Dimensional collapse of variance-inflated importance sampling

A. Premises and conventions

Let x = (x₁, …, x_d) collect d independent standard normal variables. Each xᵢ is a device parameter's deviation from its mean, divided by its nominal standard deviation. The nominal density is

f(x) = (2π)^(−d/2) exp(−|x|²/2), with |x|² = x₁² + … + x_d².

Samples are drawn instead from a density in which every standard deviation is enlarged by the same factor s > 1, with means and independence unchanged:

g(x) = (2π)^(−d/2) s^(−d) exp(−|x|²/(2s²)).

E_f and E_g denote expectations under f and g, and N is the number of independent draws from g. The likelihood weight is w = f/g. Dividing the two densities gives

w(x) = s^d exp[−(1 − 1/s²)|x|²/2].   (1)

Since s > 1, the exponent is at most zero, so 0 < w ≤ s^d. All moments of w under g are therefore finite.

B. Mean and second moment of the weight

The density g is positive everywhere, so the mean follows directly:

E_g[w] = ∫ (f/g) g dx = ∫ f dx = 1.   (2)

For the second moment, E_g[w²] = ∫ (f²/g) dx. The integrand is a product over coordinates, and each coordinate contributes the factor

m = ∫ s (2π)^(−1/2) exp[−x²(2 − 1/s²)/2] dx,

taken over the real line. The coefficient 2 − 1/s² is positive for s > 1. The Gaussian integral ∫ exp(−bx²/2) dx = √(2π/b), with b = 2 − 1/s², gives

m = s/√(2 − 1/s²) = s²/√(2s² − 1).   (3)

Multiplying the d equal factors yields

E_g[w²] = m^d = [s²/√(2s² − 1)]^d.   (4)

The factor m exceeds 1, because

s⁴ − (2s² − 1) = (s² − 1)² > 0,

which means s² > √(2s² − 1). By (2) and (4), the variance of the weight is m^d − 1.

C. Effective sample fraction

For weights w₁, …, w_N define the effective sample size

n_eff = (Σwᵢ)²/Σwᵢ².

Its meaning follows from a weighted average of noise. Let ε₁, …, ε_N be uncorrelated errors of mean zero and common variance v, independent of the weights. At fixed weights,

Var(Σwᵢεᵢ/Σwᵢ) = v Σwᵢ²/(Σwᵢ)² = v/n_eff.

The weighted average thus has the variance of an equally weighted average over n_eff errors.

Dividing by N and arranging the sums as sample means gives

n_eff/N = [(1/N)Σwᵢ]² / [(1/N)Σwᵢ²].

Both expectations are finite, so the strong law of large numbers applies to numerator and denominator. At fixed d, as N → ∞, the fraction converges with probability one to

η = (E_g[w])²/E_g[w²] = m^(−d) = [√(2s² − 1)/s²]^d.   (5)

Written as an exponential,

η = exp(−κd), κ = ln m = ln(s²) − ½ ln(2s² − 1) > 0.   (6)

At fixed s > 1 the overall effective sample fraction therefore falls exponentially with dimension. The rate also grows with s, since

dκ/ds = 2/s − 2s/(2s² − 1) = 2(s² − 1)/[s(2s² − 1)] > 0.

The condition of fixed s matters. Put u = s² − 1. Expansion about u = 0 gives

κ = ln(1 + u) − ½ ln(1 + 2u) = u²/2 + O(u³).

If the inflation is reduced with dimension as u = c/√d, with c > 0 fixed, then κd → c²/2 and η tends to the nonzero value exp(−c²/2).

D. Where the weight is carried

The logarithm of (1) is a sum of d independent, identically distributed terms. Since E_g[xᵢ²] = s²,

E_g[ln w] = d[ln s − (s² − 1)/2] = −λd, λ = (s² − 1)/2 − ln s.   (7)

The inequality ln q < q − 1 for q > 1, used with q = s², gives λ > 0. By the law of large numbers, (ln w)/d converges in probability to −λ as d → ∞. Hence the event A = {w > exp(−λd/2)} has a probability under g that tends to zero. Outside A the weight is at most exp(−λd/2), so

E_g[w; outside A] ≤ exp(−λd/2) → 0.

Because the total mean is 1, the contribution from A tends to 1. Draws of vanishing probability carry almost all of the mean weight in this limit, which is the mechanism of the collapse.

E. Consequence for a rare-failure estimate

The overall fraction η weighs the whole sample, whereas a failure probability involves the weights inside the failure region. Consider a linear performance margin

M(x) = M₀ − a·x, with M₀ > 0 and a ≠ 0,

and let failure mean M < 0. Both f and g depend on x through |x| and are unchanged by rotation. Rotating the first axis onto a turns the failure condition into x₁ > t, where t = M₀/|a|. The failure probability is

p = Q(t), Q(z) = ½ erfc(z/√2).

The estimator p̂ = (1/N)Σwᵢ1ᵢ, where 1ᵢ equals 1 for a failing draw and 0 otherwise, is unbiased because E_g[w1] = E_f[1] = p, with 1 inside the expectations denoting this failure indicator.

Its variance requires the second moment inside the failure region. From (3) and (4), f²/g equals m^d times a normalised Gaussian density whose coordinates each have variance

τ² = 1/(2 − 1/s²) = s²/(2s² − 1).

Integrating this density over x₁ > t gives

E_g[w²; failure] = m^d Q(t/τ).   (8)

The relative variance per draw, N Var(p̂)/p², is therefore

r_g = m^d Q(t/τ)/Q(t)² − 1.   (9)

Direct sampling from f uses unit weights. Its indicator has variance p(1 − p), so its relative variance per draw is

r_f = 1/Q(t) − 1.   (10)

A relative standard error δ requires N = r/δ² draws, with r taken from (9) or (10), rounded up to an integer. Comparing the two expressions shows that inflation has the smaller variance exactly when m^d Q(t/τ) < Q(t), or

d < d*, d* = ln[Q(t)/Q(t/τ)]/ln m.   (11)

For s > 1, s² < 2s² − 1 gives τ < 1. Hence Q(t/τ) < Q(t), and d* is positive. At fixed t and s, the second moment (8) grows by the factor m with every added variable, even when that variable does not affect the margin. A small η thus does not by itself imply a loss against direct sampling, but a sufficiently large dimension produces one.

F. Illustration: six-transistor SRAM cell

Take a model cell with one threshold-voltage deviation per transistor. The deviations are assumed independent and normal, and each is divided by its own nominal standard deviation. Thus d = 6, and all standard deviations are enlarged by s = 2.

Equation (3) gives m = 4/√7 = 1.512. The second moment of the weight is

E_g[w²] = (4/√7)⁶ = 11.94,

and the overall effective sample fraction is

η = (√7/4)⁶ = 0.08374.

In the large-N limit the sample has an effective size of 8.37 percent of the draws. The largest possible weight is s^d = 64, while the geometric mean weight, exp(−λd), is 0.00790.

For the failure estimate, assume a linear margin with its failure boundary at t = 4 nominal standard deviations. The model then gives:

Failure probability: p = 3.17 × 10⁻⁵
Second moment inside the failure region: 7.24 × 10⁻⁷
Relative variance per draw, inflated sampling: r_g = 721
Relative variance per draw, direct sampling: r_f = 3.16 × 10⁴

For a prescribed relative standard error δ = 0.1, the formula N = r/δ² gives 7.21 × 10⁴ draws with inflation and 3.16 × 10⁶ draws with direct sampling, before rounding up. Their ratio is 43.8. The crossover in (11) lies at d* = 15.1, above the cell's six variables. In this model, inflated sampling therefore needs fewer draws for the failure probability, although its overall effective sample fraction is 0.0837.

Dimension d is varied in the plot of the relative variances per draw, r_g and r_f, with s = 2 and t = 4 held fixed. On the logarithmic scale r_g climbs along a nearly straight line, while r_f stays constant. The curves cross at d* = 15.1, beyond which direct sampling has the smaller variance.

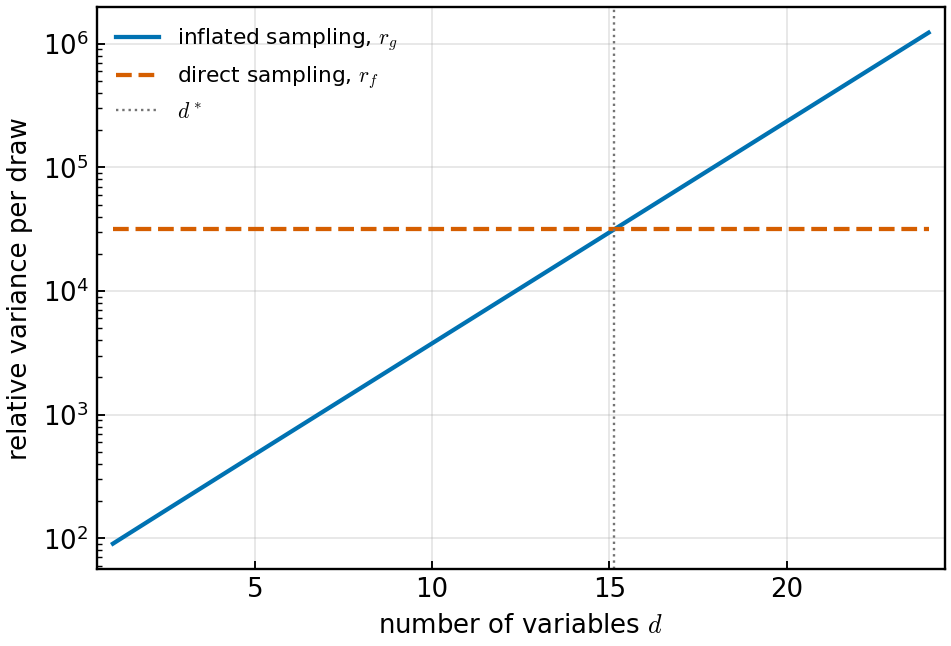

